# Abrasive size scaling on copper: the assumption of a single diameter

## Question

Colloidal silica spheres polish copper. The $N$ spheres that carry the load $L$ are those in a fixed slurry volume $v$, with silica mass concentration $c$ and particle density $\rho$. Every one of them touches the copper, and together they carry the whole load. Each contact is elastic, free of adhesion, independent of its neighbours and small compared with the sphere. The copper is treated as an isotropic half-space.

**(a)** For spheres of one diameter $d$, find how a removal rate proportional to total contact area, and one proportional to total indented volume, depend on $c$ and $d$. (5 marks)

**(b)** Identify where the single diameter enters. (3 marks)

**(c)** Drop it: let the diameters have mean $D$ and relative standard deviation $s$. Derive the first correction to each rate. (8 marks)

**(d)** Evaluate the correction for mean diameters from 20 to 100 nm, with an assumed standard deviation of 4 nm at every mean diameter. (4 marks)

**Conventions.** Angle brackets are averages over the number of particles, not over their mass. The indented volume of a contact is the overlap between the undeformed sphere, taken as a paraboloid near its tip, and the undeformed copper surface, at the actual approach $\delta$. The contact modulus $E^*$ is defined by $1/E^*=(1-\nu_1^2)/E_1+(1-\nu_2^2)/E_2$, with Young's moduli $E_i$ and Poisson ratios $\nu_i$ of silica and copper. The constants of proportionality between removal rate and area or volume do not depend on $c$ or particle size.

## Solution

### (a) One diameter

The particle count follows from the silica mass $cv$:

$$N=\frac{6cv}{\pi\rho d^3}.$$

Identical spheres share the load equally, so each carries $F=L/N$. For a sphere of radius $d/2$, Hertz's law gives the contact radius $a$ and the approach $\delta$:

$$a^3=\frac{3Fd}{8E^*},\qquad \delta=\frac{2a^2}{d}.$$

The contact area is $\pi a^2$. The overlap of a paraboloid of tip radius $d/2$ with a plane, at depth $\delta$, has volume $\pi d\delta^2/2=2\pi a^4/d$. Summed over the particles, these become

$$A=\pi N\left(\frac{3Fd}{8E^*}\right)^{2/3}
=\pi\left(\frac{3L}{8E^*}\right)^{2/3}N^{1/3}d^{2/3},$$

$$V=2\pi N\left(\frac{3F}{8E^*}\right)^{4/3}d^{1/3}
=2\pi\left(\frac{3L}{8E^*}\right)^{4/3}N^{-1/3}d^{1/3}.$$

Inserting $N\propto c/d^3$ at fixed load gives

$$\boxed{A\propto c^{1/3}d^{-1/3},\qquad V\propto c^{-1/3}d^{4/3}.}$$

*Marks: 1 for the count, 2 for the Hertz relations, 1 for each scaling.*

### (b) Where the single diameter enters

It enters in three places.

1. **Counting.** A given silica mass fixes $N\langle d^3\rangle$. Replacing $\langle d^3\rangle$ by $D^3$ requires a single diameter.
2. **Load sharing.** Identical particles carry identical forces by symmetry. Particles of different size do not have that symmetry, so a sharing rule must be stated.
3. **Summing.** At a given force, the area and volume of a contact are nonlinear in $d$. Their averages therefore differ in general from their values at the mean diameter.

*Marks: 1 for each place.*

### (c) First correction for a spread of diameters

**Sharing rule.** Write $x=d/D$, so that $\langle x\rangle=1$, and define the moments $\mu_q=\langle x^q\rangle$. Let the force on a particle vary as $d^m$. The condition $N\langle F\rangle=L$ then fixes

$$F(x)=\frac{L}{N}\,\frac{x^m}{\mu_m}.$$

Two cases will be evaluated. For $m=0$, every particle carries the same force. For $m=2$, every particle carries the same force per projected area $\pi d^2/4$.

**Correction factors.** Let $A_1$ and $V_1$ be the results of part (a) at $d=D$, with the same $c$, $v$ and $L$. The count is now smaller than its single-diameter value by the factor $\mu_3$. The area sum contains $\langle (Fd)^{2/3}\rangle$, and the volume sum contains $\langle F^{4/3}d^{1/3}\rangle$. Hence

$$\frac{A}{A_1}=\mu_3^{-1/3}\,\mu_m^{-2/3}\,\mu_{2(m+1)/3},$$

$$\frac{V}{V_1}=\mu_3^{1/3}\,\mu_m^{-4/3}\,\mu_{(4m+1)/3}.$$

The contact modulus, the load and the concentration have cancelled. The spread therefore leaves the exponents of $c$ unchanged when the size distribution does not depend on $c$.

**Expansion of a moment.** Put $x=1+sy$, where $y$ has a fixed bounded distribution with $\langle y\rangle=0$ and $\langle y^2\rangle=1$. For small $s$, the binomial series gives

$$\mu_q=1+\frac{q(q-1)}{2}s^2+O(s^3).$$

The linear term vanishes because $D$ is the mean diameter. Taking logarithms of the correction factors turns their products into sums. The coefficient of $s^2$ for the area is

$$K_A=-1-\frac{m(m-1)}{3}+\frac{(m+1)(2m-1)}{9}
=-\frac{(m-2)^2+6}{9}.$$

For the volume it is

$$K_V=1-\frac{2m(m-1)}{3}+\frac{(4m+1)(2m-1)}{9}
=\frac{2(m+1)^2+6}{9}.$$

The corrected scalings are therefore

$$\boxed{A\propto c^{1/3}D^{-1/3}\left(1+K_As^2\right),\qquad
V\propto c^{-1/3}D^{4/3}\left(1+K_Vs^2\right),}$$

up to terms of order $s^3$ in the brackets.

| Sharing rule | $K_A$ | $K_V$ |
|---|---:|---:|
| Equal force, $m=0$ | $-10/9$ | $8/9$ |
| Equal force per projected area, $m=2$ | $-2/3$ | $8/3$ |

The squares in $K_A$ and $K_V$ fix their signs for every real $m$. At a given mean diameter and silica mass, a small spread lowers the total contact area and raises the total indented volume.

**Reading the equal-force case.** Counting contributes $-s^2$ to the area and $+s^2$ to the volume: at a given mean diameter a spread raises $\langle d^3\rangle$ above $D^3$, so fewer particles share the load. Summing contributes $-s^2/9$ to each, because $d^{2/3}$ and $d^{1/3}$ are concave. An answer that averages the contacts but leaves $N\propto c/D^3$ obtains $-s^2/9$ for both rates. It misses the larger part of both corrections and has the wrong sign for the volume.

**Check with a lognormal distribution.** Let $\ln x$ be normal with variance $\tau^2=\ln(1+s^2)$ and mean $-\tau^2/2$. Then $\langle x\rangle=1$, the relative standard deviation is $s$, and

$$\mu_q=\exp\left[\frac{q(q-1)}{2}\tau^2\right]=(1+s^2)^{q(q-1)/2}.$$

The exponents add in the same combinations as before, so

$$\frac{A}{A_1}=(1+s^2)^{K_A},\qquad \frac{V}{V_1}=(1+s^2)^{K_V}.$$

Expansion in $s^2$ returns the boxed corrections. This closed form also measures the effect of stopping at first order for this distribution.

*Marks: 2 for the normalised force, 2 for the correction factors, 2 for the moment expansion, 2 for the coefficients.*

### (d) Size of the correction from 20 to 100 nm

With a standard deviation $\sigma$ that is the same at every mean diameter, $s=\sigma/D$. The assumed 4 nm gives the following first-order changes relative to part (a), in percent.

| $D$ (nm) | $s$ | Area, $m=0$ | Volume, $m=0$ | Area, $m=2$ | Volume, $m=2$ |
|---:|---:|---:|---:|---:|---:|
| 20 | 0.200 | −4.44 | 3.56 | −2.67 | 10.7 |
| 50 | 0.0800 | −0.711 | 0.569 | −0.427 | 1.71 |
| 100 | 0.0400 | −0.178 | 0.142 | −0.107 | 0.427 |

Each correction falls as $D^{-2}$, hence by a factor of 25 across the range. These percentages belong to the model with the assumed spread. No elastic constant of copper is needed, since $E^*$ cancels.

Both volume curves stay above zero and both area curves below it in the plot of the first-order changes against mean diameter, with $\sigma$ held at 4 nm. The sharing rule matters most for the volume at small $D$, where the curve for $m=2$ rises well above the one for $m=0$.

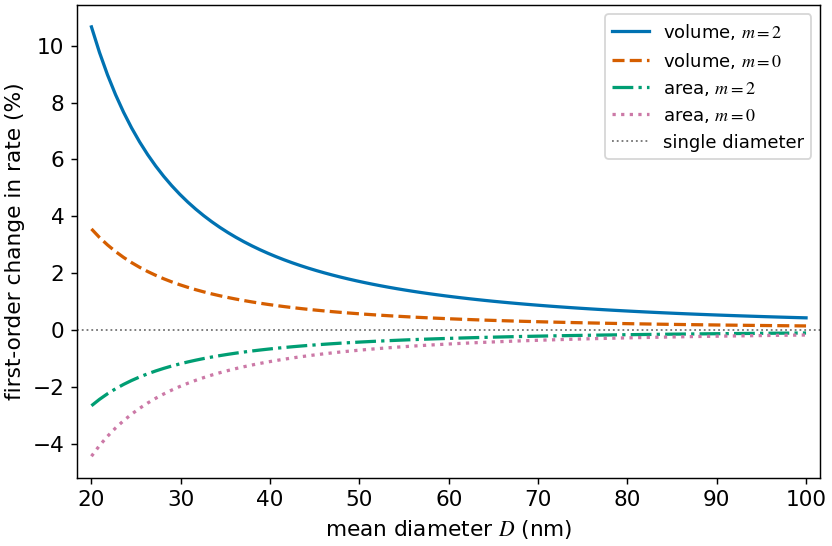

The largest entry is the volume correction at 20 nm for $m=2$. There the lognormal closed form gives 11.0 percent, against 10.7 percent at first order.

**Effect on the size exponents.** Since $s$ now depends on $D$, the correction bends the power laws. Differentiating the logarithm of each corrected rate with respect to $\ln D$ gives, to order $s^2$,

$$p_A=-\frac13-2K_As^2,\qquad p_V=\frac43-2K_Vs^2.$$

Both exponents move towards zero while the shifts remain smaller than the exponents themselves. An average exponent between the two end diameters follows from the logarithm of the ratio of the corrected rates, divided by $\ln(D_{\max}/D_{\min})$:

| Rate set by | One diameter | Spread, $m=0$ | Spread, $m=2$ |
|---|---:|---:|---:|
| Contact area | $-1/3$ | −0.306 | −0.317 |
| Indented volume | $4/3$ | 1.31 | 1.27 |

If instead $s$ is the same at every mean diameter, the brackets in part (c) are constants. The prefactors then change, but the exponents of $D$ remain $-1/3$ and $4/3$.

*Marks: 1 for $s=\sigma/D$, 2 for the percentages, 1 for the effect on the exponents.*

**Final answer.** For equal forces, the single-diameter assumption costs a relative correction of $-10s^2/9$ in the area-set rate and $+8s^2/9$ in the volume-set rate. With the assumed spread, these are −4.44 and 3.56 percent at 20 nm, and −0.178 and 0.142 percent at 100 nm.